# Evaporative self-cooling of a triethylgallium source: comments in the margin

**"A carrier gas leaves the source saturated with precursor."**

Let the carrier enter at molar flow $F$ and leave with precursor at partial pressure $p(T)$, where $T$ is the uniform temperature of the liquid. At total pressure $P$ the precursor leaves at the molar rate $Fp/(P-p)$. For a dilute stream this becomes

$$n=\frac{F\,p(T)}{P}.$$

Replacing $P-p$ by $P$ lowers the calculated output by the fraction $p/P$. The gas is taken as saturated at every flow considered.

The numbers below belong to a model liquid that stands in for triethylgallium. The bath is at $T_b=$ 290 K, the pressure is $P=$ 40000 Pa and the carrier flow is $F=$ 0.002 mol/s. Three parameters are assumed: a vapour pressure $p_b=$ 600 Pa at the bath temperature, a vaporisation enthalpy $H=$ 45000 J/mol, and a heat conductance $G=$ 0.4 W/K between bath and liquid. The fraction $p_b/P$ is 1.50 percent.

**"Let $n_0$ be the output at bath temperature."**

This is the output that the source would have if its liquid stayed at $T_b$:

$$n_0=\frac{F\,p_b}{P}.$$

In the model, $n_0=$ 3.00 × 10⁻⁵ mol/s. It is a reference value, and it contains the flow and the pressure. A change of flow therefore enters the final formula twice, in the numerator and in the denominator.

**"In the steady state the bath supplies the heat of vaporisation."**

Count heat into the liquid as positive. The bath supplies $G(T_b-T)$, and evaporation removes $nH$. With $H$ and $G$ constant, and with the heat capacity of the gas stream set to zero for now,

$$G(T_b-T)=nH .$$

The cooling $\theta=T_b-T$ is thus $nH/G$. It is set by the actual output $n$; putting $n_0$ here would count heat for vapour that the cooled liquid doesn't release.

The balance has one solution. As $T$ rises, the supply $G(T_b-T)$ falls and the demand $n(T)H$ rises. At $T_b$ the supply is zero and the demand is positive; towards $T=0$ the demand vanishes while the supply tends to $GT_b$. The two curves cross once. This crossing gives the sign of each response below.

**"Linearising, one finds the output."**

For an ideal vapour, a liquid of negligible molar volume compared with the vapour, and constant $H$, the Clausius–Clapeyron equation gives

$$p(T)=p_b\exp\!\left[-\frac{H}{R}\left(\frac1T-\frac1{T_b}\right)\right],\qquad \left.\frac{d\ln p}{dT}\right|_{T_b}=\frac{H}{RT_b^2}.$$

To first order in the cooling,

$$n=n_0\left(1-\frac{H}{RT_b^2}\,\theta\right),\qquad \theta=\frac{nH}{G}.$$

Put the second equation into the first and collect the terms in $n$:

$$\boxed{\,n=\frac{n_0}{1+B},\qquad B=\frac{n_0H^2}{GRT_b^2}\,}$$

The two powers of $H$ have different origins. One is the heat taken per mole. The other is the steepness of the vapour-pressure curve.

The model has $B=$ 0.217. Its output is 2.46 × 10⁻⁵ mol/s, which is 82.2 percent of $n_0$, and its liquid is 2.77 K colder than the bath.

## The question

**"How does the source respond?"**

Starting from this steady state, make one change at a time and wait for the new steady state. Does the output rise or fall, and by what factor?

- **A.** The carrier flow is doubled.
- **B.** The total pressure is doubled at the same carrier flow.
- **C.** The conductance $G$ is doubled.
- **D.** The bath is raised by 5 K.
- **E.** The liquid is replaced by one with the same $p_b$ at $T_b$ but with $H$ multiplied by 1.1.
- **F.** The flow is divided equally between two identical sources in parallel.
- **G.** The whole flow passes through two identical sources in series.

Both sources in F and G have the same bath temperature, conductance and total pressure as the original one.

## First by reasoning

**"More carrier carries more precursor."**

*A: up, by less than a factor of two.* Doubling $F$ doubles the demand for heat at each liquid temperature. The crossing moves to a lower $T$, where the bath supplies more heat. More heat means more vapour, so $n$ rises. Since the liquid is colder, each mole of carrier takes less precursor than before, and $n$ doesn't double.

*B: down, to more than half.* Doubling $P$ halves the demand at each temperature. The liquid warms, the bath supplies less heat, and $n$ falls. The warmer liquid has a higher vapour pressure, which recovers part of the loss.

**"Better thermal contact helps."**

*C: up, but not beyond $n_0$.* A larger $G$ raises the supply at each $T$ below $T_b$. The crossing moves to a higher $T$, and the output rises with it. The liquid still stays below $T_b$, so the factor of increase is smaller than $n_0/n$.

**"A warmer bath gives a warmer source."**

*D: up, by less than the vapour-pressure curve gives for the bath temperatures.* The supply rises by the same amount at each $T$, so $T$ and $n$ rise. The larger output needs a larger difference $\theta=nH/G$. The liquid therefore warms by less than the bath.

**"The two liquids have equal vapour pressure."**

*E: down.* They have equal vapour pressure at $T_b$, but the source doesn't run at $T_b$. Suppose that $n$ didn't fall. Then $\theta=nH/G$ would increase, and the liquid would be colder. Both the lower $T$ and the larger $H$ would reduce $p(T)$, and $n$ would fall after all. The supposition contradicts itself.

**"A second source shares the load."**

*F: up, by the same factor as C.* Each source has half the demand and the full conductance $G$. The ratio of demand to conductance is the same as for one source with the whole flow and $2G$. Both arrangements reach the same liquid temperature.

*G: up.* The gas reaches the second source already carrying the output of the first. The second has to evaporate the shortfall alone. Its heat load is smaller than that of the first, its liquid is warmer, and the gas leaves richer.

## Then by calculation

**"Insert the new value."**

Changes A, B, C and E alter $n_0$ and $B$ by known factors. In the following, $B$ denotes the value before the change, and $n'$ the output after it.

For A, both $n_0$ and $B$ double:

$$\frac{n'}{n}=\frac{2(1+B)}{1+2B}.$$

For B, both are halved:

$$\frac{n'}{n}=\frac12\,\frac{1+B}{1+B/2}.$$

For C, $n_0$ is unchanged and $B$ is halved:

$$\frac{n'}{n}=\frac{1+B}{1+B/2}.$$

For E, with $H'=rH$, $n_0$ is unchanged and $B$ is multiplied by $r^2$:

$$\frac{n'}{n}=\frac{1+B}{1+r^2B}.$$

For small changes the same formula gives the logarithmic responses

$$\frac{\partial\ln n}{\partial\ln F}=\frac1{1+B},\qquad
\frac{\partial\ln n}{\partial\ln G}=\frac{B}{1+B},\qquad
\frac{\partial\ln n}{\partial\ln H}=-\frac{2B}{1+B}.$$

The last derivative is taken at fixed $p_b$. The first two add up to one: increasing flow and conductance by the same factor leaves $B$ and the liquid temperature unchanged, and multiplies the output by that factor.

**"Insert the new bath temperature."**

In D the reference point itself moves. With $T_b'=T_b+\Delta T$, first calculate

$$n_0'=n_0\exp\!\left[-\frac HR\left(\frac1{T_b'}-\frac1{T_b}\right)\right],\qquad B'=\frac{n_0'H^2}{GRT_b'^2},$$

and then $n'=n_0'/(1+B')$. Leaving $B$ at its old value would miss the additional cooling.

The factor $n_0'/n_0$ is 1.37, whereas $n'/n$ is 1.30. Of the 5 K added to the bath, 4.18 K reach the liquid. For a small change,

$$\frac{d\ln n}{dT_b}=\frac{1}{1+B}\left(\frac{H}{RT_b^2}+\frac{2B}{T_b}\right).$$

The second term comes from the factor $T_b^{-2}$ in $B$. The model's response is 5.41 percent per kelvin, against 6.44 percent per kelvin for a liquid held at the bath temperature.

**"Two sources are treated likewise."**

For F, each source has the reference output $n_0/2$ and the parameter $B/2$. The sum is $n_0/(1+B/2)$, so the factor is that of C.

For G, let $n_1$ leave the first source and $n_2$ the second. The second source is cooled by $(n_2-n_1)H/G$. The two linear balances are

$$n_1=n_0-Bn_1,\qquad n_2=n_0-B(n_2-n_1).$$

Their solution is

$$n_1=\frac{n_0}{1+B},\qquad n_2=n_0\left[1-\left(\frac{B}{1+B}\right)^2\right],\qquad \frac{n_2}{n_1}=\frac{1+2B}{1+B}.$$

The shortfall below $n_0$ is squared by the second stage. In parallel the relative shortfall is $B/(2+B)$. The difference between the two is

$$\frac{B}{2+B}-\left(\frac{B}{1+B}\right)^2=\frac{B}{(2+B)(1+B)^2}>0 .$$

Within the linear formula, two sources in series thus come closer to $n_0$ than the same two in parallel, for each positive $B$.

**"The results are as follows."**

The third column uses the linear formula before and after the change. The last column solves the heat balance with the full exponential $p(T)$ in both states.

| Change | Sign | $n'/n$, linear | $n'/n$, full |
|---|---|---|---|
| A. Flow doubled | up | 1.70 | 1.74 |
| B. Pressure doubled | down | 0.549 | 0.544 |
| C. Conductance doubled | up | 1.10 | 1.09 |
| D. Bath warmer | up | 1.30 | 1.31 |
| E. Larger $H$ | down | 0.964 | 0.969 |
| F. Two in parallel | up | 1.10 | 1.09 |
| G. Two in series | up | 1.18 | 1.17 |

All signs agree with the reasoning.

## What the linear formula hides

**"The exponential was replaced by its tangent."**

The sign of the resulting error can be found without solving the balance. The second derivative of $p(T)$ is positive where $H>2RT$. In the model $H/(RT_b)=$ 18.7, so this holds at all temperatures up to $T_b$. The curve lies above its tangent at $T_b$, the true demand is larger than the linear one, and by the argument of change A a larger demand gives a larger output. The linear formula underestimates $n$.

Expanding the full balance in powers of $B$ at fixed $H/(RT_b)$ gives

$$\frac{n_{\rm full}}{n_0}=1-B+\left(\frac32-\frac{RT_b}{H}\right)B^2+\dots$$

The linear result expands as $1-B+B^2-\dots$, so the first difference is $\left(\tfrac12-RT_b/H\right)B^2$. In the starting state the full balance gives $n/n_0=$ 0.8330, and the linear formula gives 0.8216.

**"At high flow the output saturates."**

As $F$ grows, the linear formula tends to the ceiling

$$n_c=\frac{GRT_b^2}{H^2},$$

which is 1.38 × 10⁻⁴ mol/s in the model. This ceiling comes from the tangent, which reaches zero pressure at the finite cooling $RT_b^2/H$. The exponential is still positive there.

To see where the full balance passes the ceiling, write $\eta=H/(RT_b)$ and set $n=n_c$. The liquid is then at $T_b(1-1/\eta)$, and the exponential equals $e^{-\eta/(\eta-1)}$. Since $n_c=n_0/B$, the crossing lies at

$$B=e^{\eta/(\eta-1)}.$$

The model reaches it at $B=$ 2.88, or at a carrier flow of 0.0265 mol/s. Beyond this flow the full output exceeds $n_c$, because it rises with $F$.

The full heat balance is compared with the linear formula as the carrier flow varies, with the bath at 290 K, the pressure at 40000 Pa, the conductance at 0.4 W/K and the liquid unchanged. The two outputs nearly coincide at low flow and separate as the flow grows. The linear output stays below $n_c$, while the full output crosses it and continues to rise.

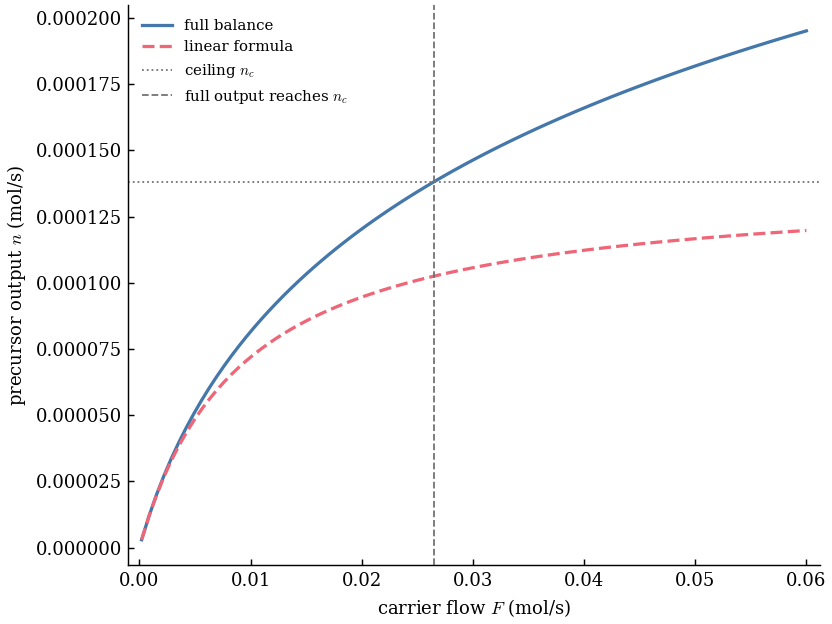

**"After the flow is changed, the output settles."**

In change A the output first overshoots. Let the liquid and its container have a constant heat capacity $C$. While the temperature changes,

$$C\frac{d\theta}{dt}=nH-G\theta .$$

Immediately after the flow is doubled, $\theta$ still has its old value, and the output is $2n$. It then decays exponentially to $2n_0/(1+2B)$ with the time constant

$$\tau=\frac{C}{G(1+2B)}.$$

The feedback that reduces the output also shortens the settling time, by the factor $1+2B$. With an assumed $C=$ 300 J/K, $\tau$ is 523 s. The output starts at 2 times its old value and ends at 1.70 times that value, both in the linear description.

**"The heat carried by the gas is left out."**

Now restore it for the carrier. Let the carrier have molar heat capacity $c$, enter at $T_b$ and leave at $T$. It gives the liquid the heat $Fc(T_b-T)$ per unit time. This has the same form as the heat from the bath, so $G$ is replaced by $G+Fc$. The sign is again that of change C: the output rises.

With an assumed $c=$ 29 J/(mol K), $Fc$ is 0.0580 W/K, and the linear output increases by the factor 1.02. At high flow the consequence is larger. Numerator and denominator of the new parameter both grow with $F$, and it tends to

$$B_\infty=\frac{p_bH^2}{P\,c\,RT_b^2},$$

which is 1.50 in the model. The linear output then grows in proportion to $F$, as $n_0/(1+B_\infty)$, and its ceiling disappears.

**"The loss can be compensated by the bath."**

Suppose that the output is to equal $n_0$, with the gas heat again set to zero. The liquid must then be at the original temperature $T_b$, and the bath must supply $n_0H$. The required bath temperature follows without linearisation:

$$T_{\rm bath}=T_b+\frac{n_0H}{G}.$$

The bath has to be raised by 3.38 K. This is more than the original cooling of 2.77 K, because the restored output takes more heat than the reduced one. The ratio of the two is $1+B$ in the linear description.